CRITICAL InGaN CAP THICKNESS FOR A POLARISATION-INDUCED HOLE CONTACT

A strained InGaN cap between a metal and Ga-polar p-GaN carries a negative polarisation charge at its lower interface. This charge lifts the valence edge there. The problems below derive the cap thickness at which the edge meets the Fermi level,

t₀ = ε φ_Bp / |σ_pol|,

and the hole density that a thicker cap collects.

CONVENTIONS AND PREMISES

• The z axis points along the +c direction of the crystal, from the GaN to the metal. The cap fills 0 < z < t. The electric field F is positive along +z, and q > 0 is the elementary charge.
• The GaN is relaxed. The cap is coherently strained to it, undoped, and free to expand along z.
• No bias is applied, so one flat Fermi level E_F runs through the structure.
• v(z) = [E_F − E_v(z)]/q is the depth of the valence edge below E_F, in volts. At the metal v(t) = φ_Bp, the hole barrier, which is held fixed as t changes.
• Both layers have the same permittivity ε, defined at fixed in-plane strain and zero normal stress. Polarisation P means the value at zero field.
• Both layers have the same spontaneous polarisation. The interfaces hold no trapped charge.

PROBLEM 1. The polarisation charge

The lattice constant of InₓGa₁₋ₓN is a(x) = a_GaN (1 + ηx). Find the sheet charge σ_pol at z = 0 from the piezoelectric constants e₃₁, e₃₃ and the elastic constants C₁₃, C₃₃. Evaluate it for x = 0.10.

Solution

The cap takes the in-plane lattice constant of GaN, so its in-plane strain is

s = (a_GaN − a(x))/a(x) = −ηx/(1 + ηx).

It is negative for η > 0: the cap is compressed. At zero field, zero normal stress requires

2C₁₃ s + C₃₃ s_z = 0, hence s_z = −2(C₁₃/C₃₃) s.

The piezoelectric polarisation along z is then

P = 2e₃₁ s + e₃₃ s_z = 2s (e₃₁ − e₃₃C₁₃/C₃₃).

The relaxed GaN has no piezoelectric part, and the spontaneous parts are equal. P is therefore the full step in polarisation on going up through z = 0. Integrating the bound charge density −dP/dz across the interface gives

σ_pol = −P = −2g ηx/(1 + ηx), with g = e₃₃C₁₃/C₃₃ − e₃₁.

For the model cap the assumed parameters are η = 0.11, e₃₁ = −0.5 C/m², e₃₃ = 0.7 C/m², C₁₃ = 100 GPa and C₃₃ = 400 GPa. They give

s = −1.09 %,
σ_pol = −0.0147 C/m²,
|σ_pol|/q = 9.17 × 10¹² cm⁻².

The charge is negative, so it attracts holes.

PROBLEM 2. The valence edge in the cap

Let the depleted GaN below the interface hold an acceptor charge −Q_A per area, with Q_A ≥ 0. The neutral GaN beneath it has no field. Find v at the lower face of the cap, v₀ = v(0⁺), when the cap holds no mobile holes.

Solution

Apply Gauss's law to a box from the neutral GaN to a plane inside the cap. The enclosed charge per area is σ_pol − Q_A, so

εF = −(|σ_pol| + Q_A).

The field points down, towards the negative charge. Since E_v follows −q times the electrostatic potential, v follows the potential itself, and

dv/dz = −F = (|σ_pol| + Q_A)/ε.

The right side is constant in the cap. Integrating from z = 0 to z = t with v(t) = φ_Bp gives

v₀ = φ_Bp − (|σ_pol| + Q_A) t/ε.

The valence edge thus rises in energy from the metal towards the GaN. The charge at the metal side does not enter separately, because the fixed barrier already sets the boundary value there.

PROBLEM 3. The critical thickness

In the neutral GaN the valence edge lies δ volts below E_F. At the interface the cap's valence edge lies Δ volts above that of GaN. Let b = Δ − δ ≥ 0, and let N_A be the uniform density of ionised acceptors in the depleted GaN, whose mobile holes are omitted. Find the thickness t_c at which v₀ = 0, and the condition under which it becomes t₀.

Solution

Just below the interface the depth is v₀ + Δ, so the GaN bands bend by v₀ + Δ − δ = v₀ + b. In a depletion layer of width W the slope dv/dz grows linearly from 0 to qN_A W/ε. Its integral is the bending:

v₀ + b = qN_A W²/(2ε).

With Q_A = qN_A W this becomes

Q_A = √[2εqN_A (v₀ + b)].

Solving the result of Problem 2 for t gives

t = ε(φ_Bp − v₀)/(|σ_pol| + Q_A).

As v₀ falls from φ_Bp to 0, the numerator grows and the denominator does not. Each thickness up to t_c therefore belongs to one v₀, and a thicker cap brings the valence edge closer to E_F. At v₀ = 0,

t_c = εφ_Bp/(|σ_pol| + Q_b), with Q_b = √(2εqN_A b).

If the acceptor charge Q_b is neglected against |σ_pol|, then

t_c → t₀ = εφ_Bp/|σ_pol|.

For b = 0 this step is an identity: the GaN bands are flat at threshold, and the acceptors contribute no net charge at any N_A. For b > 0 and N_A > 0 the acceptors help the polarisation charge, and t_c < t₀.

PROBLEM 4. Holes in a thicker cap

For t > t_c, treat the holes as a sheet of density p at z = 0⁺ that holds the valence edge there at E_F. The thickness of the sheet and the filling energy of the holes are set to zero. Find p.

Solution

With v₀ = 0 the acceptor charge stays at Q_b. The hole sheet adds +qp to the charge below the cap's interior, so the voltage across the cap obeys

φ_Bp = (|σ_pol| + Q_b − qp) t/ε.

Solving for p and inserting t_c gives

qp = |σ_pol| + Q_b − εφ_Bp/t = (|σ_pol| + Q_b)(1 − t_c/t).

The density is zero at t = t_c and positive above it. For b = 0 it reduces to

p = (|σ_pol|/q)(1 − t₀/t),

which tends to |σ_pol|/q as t → ∞. In that limit the holes cancel the polarisation charge, and the field in the cap vanishes.

PROBLEM 5. An In0.10Ga0.90N cap with a 1.5 V hole barrier

Use the model cap of Problem 1 with an assumed relative permittivity of 10.
(a) Find t₀ and the field in the cap at threshold for b = 0.
(b) Find the hole density for caps of 12, 18 and 24 nm, again for b = 0.
(c) Find the shift of the threshold for an assumed b = 0.02 V and an assumed N_A = 10¹⁸ cm⁻³.
(d) Find t₀ for x = 0.20, with φ_Bp and all other parameters unchanged.

Solution

(a) The critical thickness is

t₀ = εφ_Bp/|σ_pol| = 9.04 nm.

The field has the magnitude |σ_pol|/ε = 0.166 V/nm and points from the metal to the GaN. Over the thickness t₀ it accounts for the whole barrier of 1.5 V.

(b) All three caps are thicker than t₀, so Problem 4 applies:

t = 12 nm: p = 2.26 × 10¹² cm⁻²
t = 18 nm: p = 4.56 × 10¹² cm⁻²
t = 24 nm: p = 5.71 × 10¹² cm⁻²

(c) The depletion width at threshold is W = √[2εb/(qN_A)] = 4.70 nm, and the acceptor charge is Q_b = 7.53 × 10⁻⁴ C/m². This is 5.13 % of |σ_pol|. The threshold becomes

t_c = 8.60 nm,

which is 4.88 % below t₀.

(d) Inserting σ_pol from Problem 1 shows the dependence on composition:

t₀ = εφ_Bp (1 + ηx)/(2gηx).

For x = 0.20 this gives t₀ = 4.57 nm. Doubling the indium fraction leaves slightly more than half the thickness, because the factor 1 + ηx also grows.

The hole density p is plotted against the cap thickness t for x = 0.10 and x = 0.20, with b = 0, φ_Bp = 1.5 V and a relative permittivity of 10. Each curve stays at zero up to its t₀, then rises steeply and gradually flattens. The cap with more indium starts to collect holes at a smaller thickness and holds more of them at every thickness beyond that.

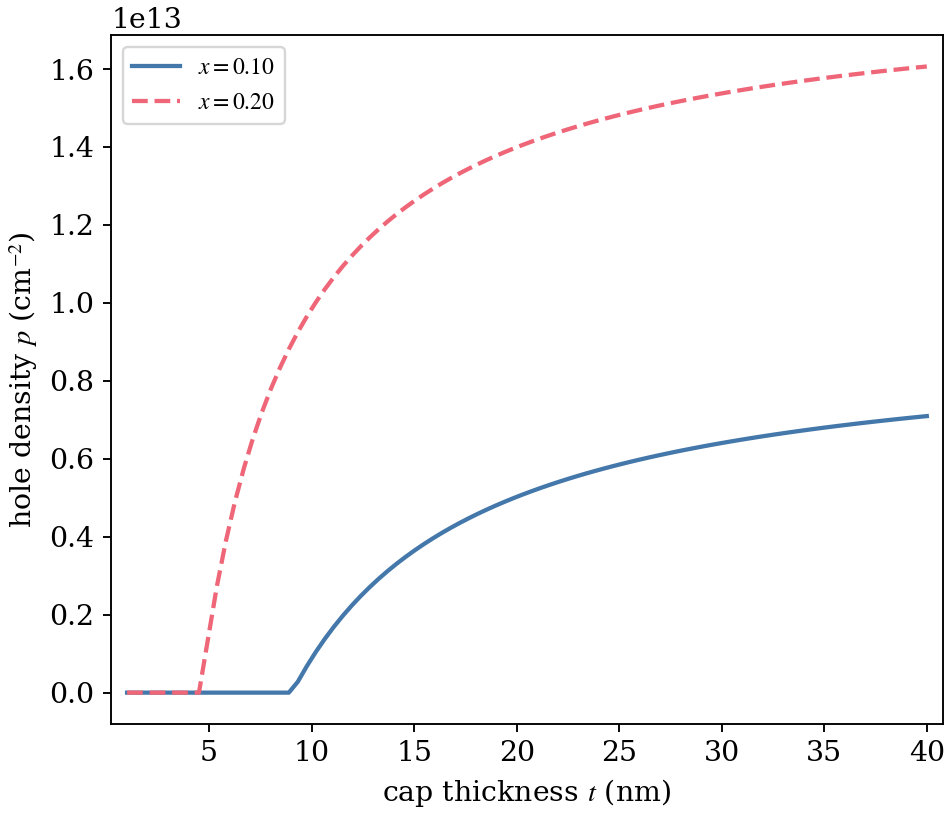

These thicknesses and densities belong to the model cap with its assumed parameters. For another cap, the same formulas need its own ε, φ_Bp and σ_pol.